We compare a via in the middle of a long line of width $w$ with the same via on an unbounded plate. Reflection at the sealed line edges turns the line into a plate carrying a row of identical vias at spacing $w$. The missing fraction of the initial vacancy excess at a point is then the probability that a random walker released there has hit a via. Figure 1a shows this probability along the row at the moment when the lone plate via fails.

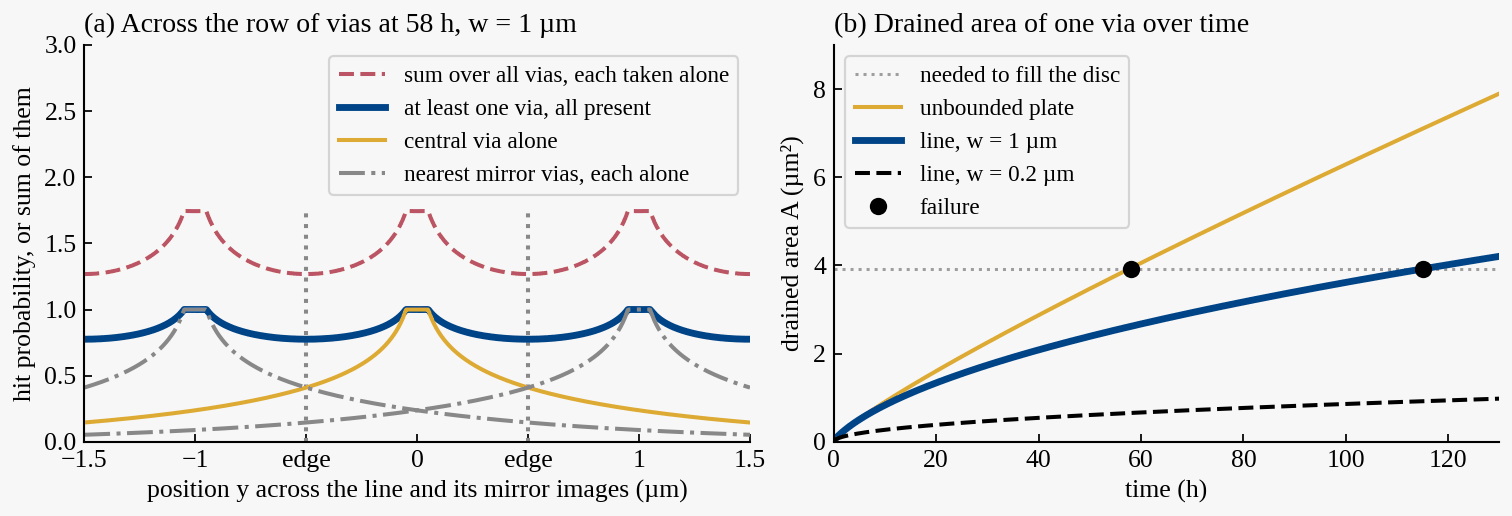

**Figure 1.** Competition between mirror vias in a diffusion model with perfectly absorbing discs (radius 0.05 µm, initial excess site fraction 0.002, diffusivity $10^{-5}$ µm²/s). **(a)** Hit probabilities on a cut through the via centres, $w$ = 1 µm, 58 h. Dotted verticals mark the line edges. **(b)** Drained area $A$, the area of fresh metal holding as many excess vacancies as one via has collected. Dots mark failure, when the void fills the disc. Curves are from numerical Laplace inversion; the row solutions keep only the isotropic part of each via's field. The parameters represent no particular metal, the excess is unrealistically high for free vacancies, and the hours are model times, not device lifetimes.

The bound $A_\mathrm{line} \le A_\mathrm{plate}$ can be read from panel (a) in two steps. First, the yellow tail between the right-hand edge and $y$ = 1.5 µm, shifted left by one spacing, becomes the grey curve of the left-hand mirror via inside the central strip. Repeating this for every strip collects the whole single-via profile under the red dashed curve. Integrated over the central strip, along the line as well as across it, the dashed curve therefore yields the plate's drained area, and the blue curve yields the line's (each plus the disc area). Second, the dashed curve lies above the blue one everywhere, because it counts a walker once for every via that it would have visited, whereas absorption can happen only once.

The ratio of the two curves is the mean number of different vias visited by those free walkers that reach any. At the line edges it is about 1.6, and it is larger still at the vias. The corresponding ratio for the entire strip follows from panel (b), by dividing the yellow value at the first failure dot by the blue value directly below it: about 1.5. Since this average lies below every ratio on the cut, double counting must be weaker farther along the line. Walkers released there make their first hit later and have less time left to reach a second via.

The vertical gap below that first dot, about 1.3 µm², is thus the integrated double count. It is also exactly what the line via still has to collect. Although this is only a third of the required area, collecting it takes about as long as collecting the first two thirds, because the blue curve keeps flattening.